The Bixon–Jortner model: eigenstates, Lorentzian envelope and decay

1. Model and result

The setting is intersystem crossing from the first excited singlet state S₁ of a molecule such as anthracene. The model keeps one vibronic level |s⟩ of S₁ and a ladder of vibronic triplet levels |k⟩, all orthonormal. Its premises:

• |s⟩ is bright: it has a transition dipole μ to the ground state. The |k⟩ are dark: they have none.
• The dark levels are equally spaced by ε > 0 and are not coupled to each other.
• Spin–orbit coupling joins |s⟩ to each |k⟩ with the same real matrix element v > 0.
• The Hamiltonian is constant in time. There is no emission and there are no collisions.

Put the bright state at E = 0 and dark level k at kε:

H = Σ_k kε |k⟩⟨k| + v Σ_k (|s⟩⟨k| + |k⟩⟨s|),  k = −K, …, K.   (1)

The model is the limit K → ∞ at fixed v, ε and time t. Every infinite sum over k means this symmetric limit. Define an energy, a rate and a time:

Γ = 2πv²/ε,  γ = Γ/ħ,  τ = 2πħ/ε.   (2)

Hence v² = Γε/(2π), γ = v²τ/ħ² and γτ = 4π²v²/ε².

Let |ψ_n⟩ be a normalised eigenstate of energy E_n. Its weight is w_n = |⟨s|ψ_n⟩|². The dark states carry no dipole, so the squared transition dipole of |ψ_n⟩ is |μ|²w_n: the weights are the relative line strengths. For a molecule prepared in |s⟩ at t = 0, the survival amplitude and the bright population are

A(t) = ⟨s|exp(−iHt/ħ)|s⟩ = Σ_n w_n exp(−iE_n t/ħ),  P(t) = |A(t)|².   (3)

Four statements are to be derived. The eigenvalues are the roots of

E = (πv²/ε) cot(πE/ε).   (4)

The weights are w_n = w(E_n), with the envelope

w(E) = v²/[E² + v² + (πv²/ε)²].   (5)

The envelope is a Lorentzian whose full width at half maximum (FWHM) is

W = Γ √[1 + ε²/(π²v²)],   (6)

so W tends to Γ for v ≫ ε. The population is

P(t) = exp(−Γt/ħ)  for 0 ≤ t ≤ τ.   (7)

Equations (4) to (7) hold for every positive v/ε.

2. Route A: diagonalise, then sum over eigenstates

A1. Eigenvalue equations

Keep K finite and write |ψ⟩ = a|s⟩ + Σ_k c_k|k⟩. Project H|ψ⟩ = E|ψ⟩ on ⟨s| and on ⟨k|:

E a = v Σ_k c_k,  (E − kε) c_k = v a.   (8)

Suppose a = 0. The second equation then allows at most one nonzero c_k, because the dark levels are distinct. The first equation makes that one vanish too. So every eigenstate has a ≠ 0. By the second equation no eigenvalue coincides with a dark level, and

c_k = v a/(E − kε).   (9)

Insert (9) in the first equation and divide by a:

f(E) ≡ E − v² Σ_k 1/(E − kε) = 0.   (10)

The slope f′(E) = 1 + v² Σ_k 1/(E − kε)² is positive. Between neighbouring dark levels f rises from −∞ to +∞, and it does the same below the lowest level and above the highest. Thus each gap holds one root, and one more lies beyond each end. The roots outnumber the dark levels by one, which matches the dimension of H, so none is missing.

Normalisation, |a|² + Σ_k |c_k|² = 1, gives the weight:

|a|² = 1/[1 + v² Σ_k 1/(E − kε)²].   (11)

A2. Infinite ladder

Use the partial-fraction expansion of the cotangent and its derivative:

Σ_k 1/(x − k) = π cot(πx),  Σ_k 1/(x − k)² = π²/sin²(πx).   (12)

Both converge uniformly on closed intervals that contain no integer. The root and the weight in each gap therefore tend to those computed with (12). With x = E/ε, equation (10) becomes

E = (πv²/ε) cot(πE/ε) = (Γ/2) cot(πE/ε).

This is (4). Label by E_n the root between nε and (n + 1)ε. Both sides are odd in E, so the roots pair up: the root with label −n − 1 is −E_n.

A3. Weights

By (12) and 1/sin² = 1 + cot², equation (11) becomes

1/w_n = 1 + (πv/ε)² [1 + cot²(πE_n/ε)].

At a root, cot(πE_n/ε) = εE_n/(πv²). The cotangent term is then E_n²/v², and

1/w_n = 1 + (πv/ε)² + E_n²/v².

Multiply by v² and invert: this is (5). With a = √w_n, equation (9) gives the whole eigenvector.

A4. Envelope

Write (5) as w(E) = v²/(E² + v² + Γ²/4). It peaks at E = 0 and falls to half its peak at E² = v² + Γ²/4. Therefore

W = 2√(v² + Γ²/4).

Since 4v²/Γ² = ε²/(π²v²), this is (6). The inequality √(1 + y) < 1 + y/2 for y > 0 bounds the difference from Γ:

0 < W/Γ − 1 < ε²/(2π²v²).

A5. Counting the roots

For the root E_n the angle πE_n/ε − nπ lies between 0 and π and has cotangent 2E_n/Γ. It equals π/2 − arctan(2E_n/Γ), with arctan between −π/2 and π/2. So (4) is equivalent to N(E_n) = n, where

N(E) = E/ε + (1/π) arctan(2E/Γ) − 1/2.   (13)

N is smooth and increasing, and it gains one unit from each root to the next. Its derivative is the local density of eigenvalues:

N′(E) = 1/ε + L(E),  L(E) = [Γ/(2π)]/(E² + Γ²/4).   (14)

L is the Lorentzian of unit area and FWHM Γ. It adds one state, the bright one, to the ladder's density 1/ε. With Γ/(2π) = v²/ε,

N′(E) = (1/ε)(E² + v² + Γ²/4)/(E² + Γ²/4).

Multiplication by w(E) cancels the numerator:

w(E) N′(E) = L(E).   (15)

The two widths thus have separate meanings. The strength per line, w, has FWHM W. The strength per unit energy, wN′, has FWHM Γ at any coupling. They differ because the eigenvalues lie closer together near E = 0 than in the wings.

A6. Sum over eigenstates

Poisson's summation formula reads

Σ_n g(n) = Σ_m ∫ g(x) exp(2πimx) dx,

with n and m running over all integers and x over the real line. It holds if g is continuous, falls off as 1/x², and the right side converges absolutely.

Let E(x) be the inverse function of N, and take g(x) = w(E(x)) exp(−iE(x)t/ħ). This g is smooth and falls off as 1/x², and the left side is the sum in (3). On the right substitute x = N(E), dx = N′ dE, and use (15):

A(t) = Σ_m I_m(t),  I_m(t) = ∫ L(E) exp[2πimN(E)] exp(−iEt/ħ) dE.   (16)

From (13), with exp(2i arctan y) = (1 + iy)/(1 − iy) and 2π/ε = τ/ħ,

exp[2πiN(E)] = exp(iEτ/ħ) (E − iΓ/2)/(E + iΓ/2).   (17)

Factor the denominator of L as (E − iΓ/2)(E + iΓ/2). Then

I_m(t) = [Γ/(2π)] ∫ (E − iΓ/2)^(m−1) (E + iΓ/2)^(−m−1) exp[−iE(t − mτ)/ħ] dE.   (18)

The rational factor falls off as 1/E². The contour may therefore be closed by a large arc in the half plane where the exponential is bounded: the lower one for t ≥ mτ, the upper one for t ≤ mτ. Take t ≥ 0 and go through the cases.

• m ≤ −1. Close below. The single pole is at +iΓ/2, outside the contour, so I_m = 0.
• m = 0. Close below, clockwise, around the simple pole at −iΓ/2. This gives I_0 = [Γ/(2π)](−2πi) exp(−γt/2)/(−iΓ) = exp(−γt/2).
• m ≥ 1 and t ≤ mτ. Close above. The single pole is at −iΓ/2, outside the contour, so I_m = 0.

At any given t finitely many terms survive, which meets the last condition of Poisson's formula. For 0 ≤ t ≤ τ just I_0 is left:

A(t) = exp(−γt/2),  P(t) = exp(−Γt/ħ).

This is (7).

At t = 0 it gives Σ_n w_n = 1. The weights of the finite ladder also add to 1, and each tends to its limit by A2. So no weight escapes to infinite energy, and the sum just evaluated is the limit of the finite-ladder amplitude.

A7. First recurrence

For t > τ the integral I_1 is closed below, around a double pole at −iΓ/2. The residue is the derivative of the exponential there, −i[(t − τ)/ħ] exp[−γ(t − τ)/2]. Multiply by [Γ/(2π)](−2πi) and add I_0:

A(t) = exp(−γt/2) − γ(t − τ) exp[−γ(t − τ)/2]  for τ ≤ t ≤ 2τ.   (19)

The second term ends the exponential law at t = τ.

3. Route B: solve the motion, then read off the spectrum

This route starts again from (1) and takes no result from route A.

B1. Eliminate the dark amplitudes

Keep K finite and write the state as A_K(t)|s⟩ + Σ_k b_k(t)|k⟩, with A_K(0) = 1 and b_k(0) = 0. The time-dependent Schrödinger equation gives

iħ dA_K/dt = v Σ_k b_k,  iħ db_k/dt = kε b_k + v A_K.   (20)

Solve the second equation with the integrating factor exp(ikεt/ħ):

b_k(t) = −(iv/ħ) ∫₀ᵗ exp[−ikε(t − t′)/ħ] A_K(t′) dt′.   (21)

Insert this in the first equation and use ε/ħ = 2π/τ:

dA_K/dt = −(v²/ħ²) ∫₀ᵗ D_K(t − t′) A_K(t′) dt′,   (22)

D_K(u) = Σ_k exp(−2πiku/τ) = 1 + 2 Σ_(k=1…K) cos(2πku/τ).

The memory kernel D_K has period τ.

B2. Integrate once

Integrate (22) from 0 to t and exchange the two integrations:

A_K(t) = 1 − (v²/ħ²) ∫₀ᵗ F_K(t − t′) A_K(t′) dt′.   (23)

Here F_K(u) is the integral of D_K from 0 to u:

F_K(u) = u + (τ/π) Σ_(k=1…K) sin(2πku/τ)/k.   (24)

The sum is the Fourier series of a sawtooth. For 0 < θ < 2π, the series sin θ + (sin 2θ)/2 + (sin 3θ)/3 + … equals (π − θ)/2. For 0 < u < τ the limit of (24) is therefore u + (τ/2 − u) = τ/2. Each further period adds τ. The limit is a staircase:

F(u) = (m + 1/2)τ  for mτ < u < (m + 1)τ,  m = 0, 1, 2, …   (25)

Its first step has height τ/2, and each later step adds τ.

B3. Take the limit

Let A solve (23) with F in place of F_K. Subtract the two equations. The difference A_K − A is driven by the integral of (F_K − F)A_K and fed back through the kernel F.

The Fourier series converges in mean square, and |A_K| ≤ 1 because the norm is conserved. So the driving term tends to zero on any bounded time interval. F is bounded on that interval, and Grönwall's inequality then gives A_K → A uniformly there.

Insert (25) and use v²τ/ħ² = γ. With the convention A = 0 for t < 0,

A(t) = 1 − (γ/2) ∫₀ᵗ A(t′) dt′ − γ Σ_(m≥1) ∫₀ᵗ A(t′ − mτ) dt′.   (26)

Differentiate, for t > 0 and not a multiple of τ:

dA/dt = −(γ/2) A(t) − γ Σ_(m≥1) A(t − mτ).   (27)

By (26), A is continuous for t ≥ 0. Equation (27) is a delay equation: damping at the rate γ/2, plus feedback from the amplitude one, two or more periods earlier.

B4. Solve period by period

For 0 < t < τ every delayed term is zero. Then dA/dt = −(γ/2)A with A(0) = 1, so

A(t) = exp(−γt/2),  P(t) = exp(−Γt/ħ).

Continuity extends this to t = τ, which gives (7).

For τ < t < 2τ one delayed term acts, and it is known from the first period:

dA/dt + (γ/2)A = −γ exp[−γ(t − τ)/2].

Multiply by exp[γ(t − τ)/2]. The left side becomes the derivative of A exp[γ(t − τ)/2], and the right side becomes the constant −γ. Integrate from τ, where A = exp(−γτ/2):

A(t) = [exp(−γτ/2) − γ(t − τ)] exp[−γ(t − τ)/2].

This agrees with (19).

B5. Where the population goes

For t ≤ τ insert the exponential in (21):

b_k(t) = v [exp(−ikεt/ħ) − exp(−γt/2)]/(kε + iΓ/2).   (28)

By (21), the numbers b_k exp(ikεt/ħ) are proportional to the Fourier coefficients, on an interval of length τ, of the function that equals A up to time t and zero afterwards. Parseval's theorem gives

Σ_k |b_k|² = (v²τ/ħ²) ∫₀ᵗ exp(−γt′) dt′ = 1 − exp(−γt).

The triplet ladder holds what the singlet has lost, and the total probability stays 1.

B6. Laplace transform

Define Ã(p) as the integral of A(t) exp(−pt) over t ≥ 0. It exists for Re p > 0, since |A| ≤ 1. A delay by mτ multiplies the transform by exp(−mpτ), so (27) becomes

pÃ − 1 = −γÃ [1/2 + Σ_(m≥1) exp(−mpτ)].

Sum the geometric series. The bracket is

1/2 + 1/[exp(pτ) − 1] = (1/2) coth(pτ/2).

Therefore

Ã(p) = 1/Q(p),  Q(p) = p + (γ/2) coth(pτ/2).   (29)

This formula continues Ã to a meromorphic function of p.

B7. Poles and residues

For real x and y,

Re coth(x + iy) = sinh 2x/(cosh 2x − cos 2y),

which has the sign of x. Off the imaginary axis, both terms of Re Q thus have the sign of Re p. All zeros of Q lie on that axis. Put p = −iE/ħ with E real, and use coth(−iy) = i cot y:

Q(−iE/ħ) = −(i/ħ) [E − (Γ/2) cot(πE/ε)].   (30)

The zeros are the roots of (4). The bracket rises from −∞ to +∞ between neighbouring multiples of ε, so each such interval holds one root E_n.

The derivative is Q′(p) = 1 − (γτ/4)/sinh²(pτ/2). Use sinh²(−iy) = −sin² y and γτ/4 = (πv/ε)². At a root, where the cotangent equals 2E_n/Γ,

Q′ = 1 + (πv/ε)² (1 + 4E_n²/Γ²) = (E_n² + v² + Γ²/4)/v².   (31)

This is positive. Each pole of Ã is therefore simple, with residue 1/Q′ = w(E_n), the function in (5).

Invert the transform for t > 0. Close the Bromwich contour to the left along circles |p| = (2j + 1)π/τ, with integer j → ∞. These circles pass midway between the poles of the hyperbolic cotangent, which stays bounded on them independently of j. So Ã falls off as 1/|p| there, and Jordan's lemma removes the arcs. The residues remain:

A(t) = Σ_n w(E_n) exp(−iE_n t/ħ).

An absolutely convergent sum of exponentials with distinct real frequencies fixes its frequencies and coefficients: the long-time average of A(t) exp(iEt/ħ) returns the coefficient at E. Comparison with (3) identifies the E_n as eigenvalues and the w(E_n) as weights. This establishes (4) and (5). The half-maximum points of (5), E = ±√(v² + Γ²/4), give (6).

B8. The Lorentzian from the first period

By (3), the line spectrum Σ_n w_n δ(E − E_n) is 1/(πħ) times the real part of the integral of A(t) exp(iEt/ħ) over t ≥ 0. Define a smoothed spectrum S(E) by stopping this integral at t = τ. Up to that time A is the exponential of B4, so

S(E) = (1/π) Re([1 − exp(−γτ/2) exp(iEτ/ħ)]/(Γ/2 − iE)).   (32)

The 1 in the numerator gives [Γ/(2π)]/(E² + Γ²/4), the unit-area Lorentzian of FWHM Γ, with peak value 2/(πΓ). The other term is at most this peak value times exp(−γτ/2) = exp(−2π²v²/ε²) in magnitude. For v ≫ ε the smoothed spectrum therefore tends to that Lorentzian.

4. What each route assumes

Both routes

Both use the Hamiltonian (1), the symmetric limit K → ∞, and the premises of section 1. Reading w_n as a line strength needs the dark states to have no transition dipole. Reading P as the singlet population needs the initial state |s⟩. Taking v real costs nothing: a phase in the coupling to |k⟩ can be absorbed into |k⟩, so equal moduli suffice.

Neither route expands in v. The rate γ equals the golden-rule expression (2π/ħ)v²ρ with ρ = 1/ε, and within the first period it holds to all orders in v.

Route A

• Step A1 needs distinct dark levels and nonzero couplings. For levels ε_k and real couplings v_k the same step gives E = Σ_k v_k²/(E − ε_k).
• Equal spacing and constant coupling enter at (12). They turn the sums into trigonometric functions, and (4) then eliminates the cotangent from the weights.
• Steps A1 to A5 use no initial condition. The preparation enters in A6.
• The decay rests on Poisson's formula and the residue theorem, whose conditions were checked in A6. The sum over eigenstates is kept discrete; the terms with m ≥ 1 carry the recurrences.
• The route supplies the eigenvectors (9) and shows that every eigenstate has a bright component.

Route B

• The initial condition enters in the first step. Nonzero b_k(0) would add a source term to (22).
• Equal spacing makes the kernel periodic. Constant coupling gives all its harmonics the same amplitude, which makes the steps of (25) flat.
• No slow variation of A is assumed: A(t′) stays under the integral in (23). The equation of motion has no memory for t < τ because F is constant on its first step.
• The limit rests on the convergence of a Fourier series and on Grönwall's inequality. The spectrum rests on Laplace inversion.
• The decay is found without any eigenvalue. The poles of Ã reveal the eigenstates with nonzero weight; the route does not itself count states of zero weight.

Alignment of the ladder

Move the dark levels to kε + Δ. In (4) the cotangent becomes cot[π(E − Δ)/ε]. Step A3 eliminates it as before, so (5) and (6) keep their form. N(E) acquires the constant −Δ/ε, which multiplies I_m by exp(−2πimΔ/ε). I_0 is unchanged. The decay law (7) therefore does not need a dark level in resonance with |s⟩.

Symmetry of the cut-off

Let k run from −K to λK, with a fixed integer λ > 1. As K → ∞, the extra levels add −(v²/ε) ln λ to the right side of (4). This acts as a shift of the bright level to E_c = −(v²/ε) ln λ. Measured from E_c, the problem is that of a displaced ladder, treated above. The envelope is centred at E_c and keeps its width. The symmetric cut-off is thus the premise that puts the centre at E = 0.

Order of limits

At finite K, ⟨s|H|s⟩ = 0 and ⟨s|H²|s⟩ = Mv², where M is the number of dark levels. Expansion of (3) gives

P(t) = 1 − Mv²t²/ħ² + O(t⁴).

The initial slope is zero for every finite K, whereas (7) has the slope −γ. The law (7) needs K → ∞ to be taken before t → 0.

The ratio v/ε

Neither route needs v ≫ ε for (4) to (7). That condition has three consequences:

• W tends to Γ, by (6).
• The strength is spread over many lines. Each weight is below w(0) = 1/(1 + π²v²/ε²), and the weights add to 1.
• The decay is nearly complete before the first recurrence, since P(τ) = exp(−4π²v²/ε²).

For the opposite limit write (4) as E² = v² y cot y, with y = πE/ε. On 0 < y < π one has y cot y < 1, so E_0 < v. As v/ε → 0, y tends to zero and E_0/v tends to 1. By (5) the two lines at ±E_0 then take weight 1/2 each, and P(τ) tends to 1.

The table follows the change between the limits for four assumed ratios v/ε. E_0 is the lowest positive root of (4), and w_0 is its weight, the largest that occurs.

v/ε | Γ/ε | W/Γ | E_0/ε | w_0 | γτ = −ln P(τ)
0.1 | 0.0628 | 3.34 | 0.0984 | 0.484 | 0.395
0.3 | 0.565 | 1.46 | 0.262 | 0.377 | 3.55
1 | 6.28 | 1.05 | 0.454 | 0.0903 | 39.5
3 | 56.5 | 1.01 | 0.494 | 0.0111 | 355

For the S₁–triplet model take the assumed parameters ε/(hc) = 0.01 cm⁻¹ and v/(hc) = 0.03 cm⁻¹, which correspond to the last row. The results belong to the model and are not data on anthracene.

Equation (2) gives Γ/(hc) = 0.565 cm⁻¹. By (6), W exceeds Γ by 0.56 per cent. By (13), 58 eigenvalues lie between −Γ/2 and Γ/2. The singlet lifetime is ħ/Γ = 9.39 ps, and the exponential law lasts until τ = 3.34 ns.

For the first recurrence put z = γ(t − τ) and q = exp(−γτ/2). Equation (19) reads A = (q − z) exp(−z/2). Its minimum is at z = 2 + q, which lies inside the second period when 2 + q < γτ, as it does here. There P = 4 exp(−2 − q). The singlet population of the model thus returns to 0.541 at 18.8 ps after τ.

The first recurrence of step A7, equation (19), is plotted together with the decay law (7) as P against t/τ for the first three ratios of the table. Each curve is exponential up to t = τ, and for v/ε = 0.1 the population then keeps falling throughout the second period. For v/ε = 0.3 and 1 it touches zero and returns to the peak 4 exp(−2 − q), which approaches 0.541 as v/ε grows.

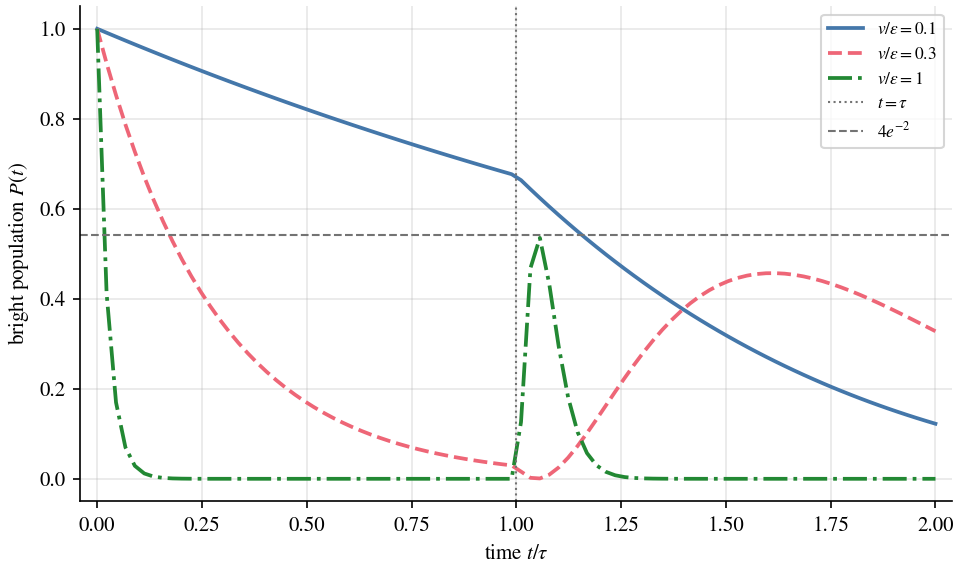

